**Question.** Two conducting patches of a MoS₂ channel, of length $L$ and width $W$, meet at a resistive seam of length $\ell$ that crosses the full width. The patches have sheet conductance $s_g$ and the seam has $s_g/k$, with $k\ge1$. A trap lowers the sheet conductance by the fraction $\eta$, $0<\eta\le1$, inside a disk of radius $b$ and area $A_t$. Find the relative current step, its root mean square (rms) over random trap positions, and its scaling.

**Premises.** Conduction is ohmic with scalar $s(\mathbf r)$. The contacts are equipotentials at fixed voltage $V$, and no current crosses the other edges. The disk is small compared with the distance over which $s$ and the field vary; positions within a few $b$ of an edge or seam boundary are left out of averages. The area is $A=LW$, and $\langle\cdot\rangle$ is an average over it.

## (a) Power-density law

Let $\phi$ and $\phi'$ be the potentials before and after $s\to s'=s+\delta s$, and $I$ and $I'$ the currents. Current conservation and the divergence theorem give

$$\int s'\nabla\phi'\cdot\nabla\phi\,dA=VI',\qquad \int s\nabla\phi\cdot\nabla\phi'\,dA=VI .$$

Subtraction yields

$$V(I'-I)=\int\delta s\,\nabla\phi\cdot\nabla\phi'\,dA .$$

To first order $\phi'\to\phi$. With $p=s|\nabla\phi|^2=j^2/s$,

$$\frac{\delta I}{I}=\frac{1}{IV}\int\frac{\delta s}{s}\,p\,dA,\qquad IV=\int p\,dA .$$

**Dimensional analysis.** The group $pA_t/(IV)$ is dimensionless. Under $s\to\lambda s$ and $V\to\mu V$, both $p$ and $IV$ gain the factor $\lambda\mu^2$, so the relative step is unchanged.

## (b) Weak and strong traps

Let the undisturbed local field be $E_0$. Take the potential $-E_i r\cos\theta$ inside the disk and $-(E_0r+B/r)\cos\theta$ outside. Continuity of potential and normal current requires

$$E_i=E_0+B/b^2,\qquad (1-\eta)E_i=E_0-B/b^2 .$$

Hence $E_i=2E_0/(2-\eta)$. The identity in (a) then gives the step size

$$x=\frac{|\Delta I|}{I}=g(\eta)\frac{A_t\,p}{IV},\qquad g=\frac{2\eta}{2-\eta}.$$

- Weak trap: $g=\eta+\eta^2/2+\dots$
- Nearly blocked disk: $g=2-4(1-\eta)+\dots$
- Crossover: $g/\eta$ rises from 1 to 2 and is halfway at $\eta=2/3$.

## (c) Random positions

Since $IV=A\langle p\rangle$,

$$\langle x^2\rangle=x_0^2\,G,\qquad x_0=\frac{gA_t}{A},\qquad G=\frac{\langle p^2\rangle}{\langle p\rangle^2}=1+\frac{\mathrm{Var}\,p}{\langle p\rangle^2}\ge1 .$$

For identical relative perturbations at fixed $A$, the mean-square step is smallest when $p$ is uniform.

## (d) Seam: limits and crossovers

The current density is uniform, so $p\propto1/s$. With $f=\ell/L$,

$$G=1+\frac{f(1-f)(k-1)^2}{[1+f(k-1)]^2}.$$

**Contrast, at fixed $f$**

- $k\to1$: $G=1+f(1-f)(k-1)^2+\dots$
- $k\to\infty$: $G=\dfrac1f\left[1-\dfrac{2(1-f)}{fk}+\dots\right]$

**Seam fraction, at fixed $k$**

- $f\to0$: $G=1+f(k-1)^2+\dots$
- $f\to1$: $G=1+(1-f)(1-1/k)^2+\dots$

**Channel length, at fixed $\ell$, $W$ and $k\gg1$**

| Range | $G$ with leading corrections | Leading rms step |
|---|---|---|
| $\ell\le L\ll k\ell$ | $(L/\ell)[1-2(L-\ell)/(k\ell)]$ | $\propto L^{-1/2}$ |
| $k\ell\ll L\ll k^2\ell$ | $(k^2\ell/L)[1+L/(k^2\ell)-2k\ell/L]$ | $\propto L^{-3/2}$ |
| $L\gg k^2\ell$ | $1+k^2\ell/L$ | $\propto L^{-1}$ |

The leading laws intersect at $L=k\ell$ and $L=k^2\ell$. Seam and patches dissipate equal power when $fk=1-f$, or $L=(k+1)\ell$. For $k>1$, setting $\partial G/\partial f=0$ gives the same point, where $G$ has its maximum $(k+1)^2/(4k)$.

## (e) Numbers

Take $L=$ 200 nm and $W=$ 100 nm. The model assumes $\ell=$ 20 nm, $k=$ 100, $\eta=$ 0.5 and a disk area equal to 40 in-plane unit cells. The lattice constant $a=$ 3.16 Å (2H MoS₂, compiled value, arXiv:1605.07067) gives a cell area $\sqrt3a^2/2$. Thus $A_t=$ 3.46 nm² and $b=$ 1.05 nm, less than a tenth of $\ell$.

| Model result | Value |
|---|---|
| Uniform-power step $x_0$ | 1.15 × 10⁻⁴ |
| Step in seam, $x_0k/[1+f(k-1)]$ | 0.00106 |
| Step in patch, $x_0/[1+f(k-1)]$ | 1.06 × 10⁻⁵ |
| $G$, full formula | 8.42 |
| $G$, short-channel law with correction | 8.20 |
| rms step, $x_0\sqrt G$ | 3.35 × 10⁻⁴ |
| First crossover, $k\ell$ | 2000 nm |
| Second crossover, $k^2\ell$ | 2.00 × 10⁵ nm |

The channel is shorter than $k\ell$, so it lies on the short-channel side of the first crossover. The seam-to-patch step ratio equals $k$, because $p\propto1/s$ and the traps are identical in $\eta$ and $A_t$.

Step (d), the dependence on channel length, is plotted as $G$ against $L$ at fixed $\ell=$ 20 nm and $k=$ 100, together with the leading laws. The full $G$ rises to a maximum of 25.5 close to $L=k\ell$, well below the value 100 at which the leading laws intersect, and then falls towards 1 beyond $L=k^2\ell$.

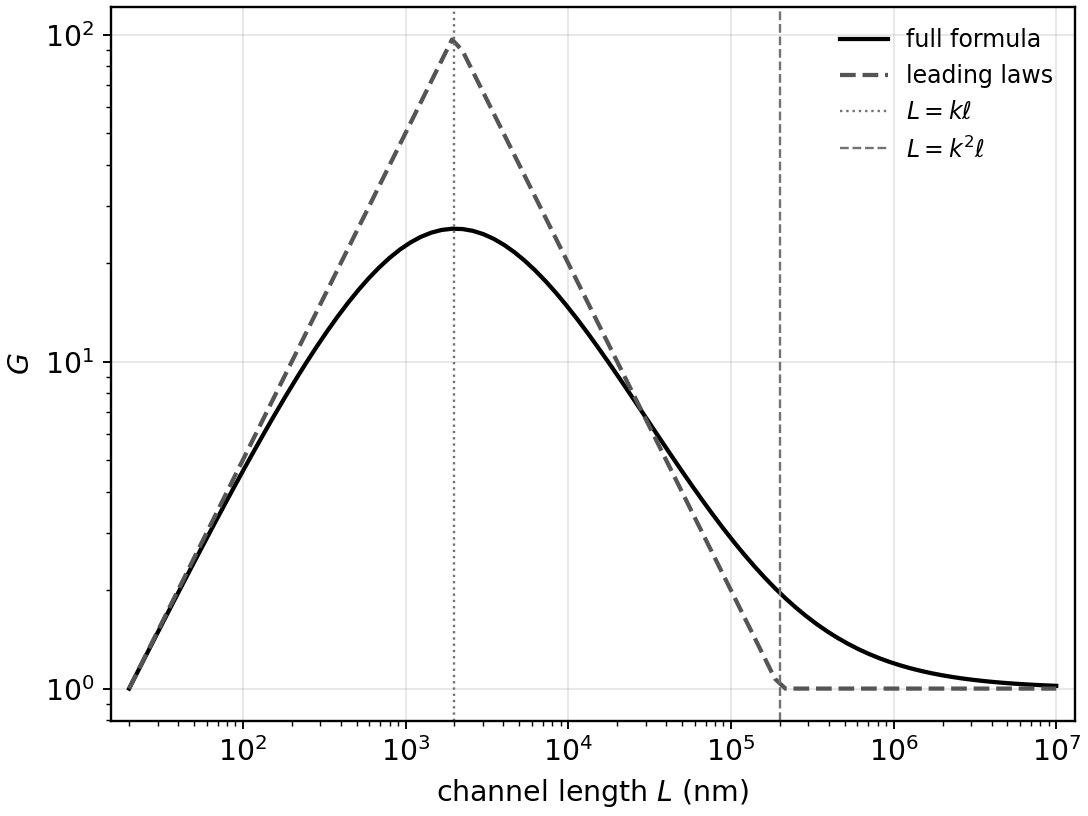

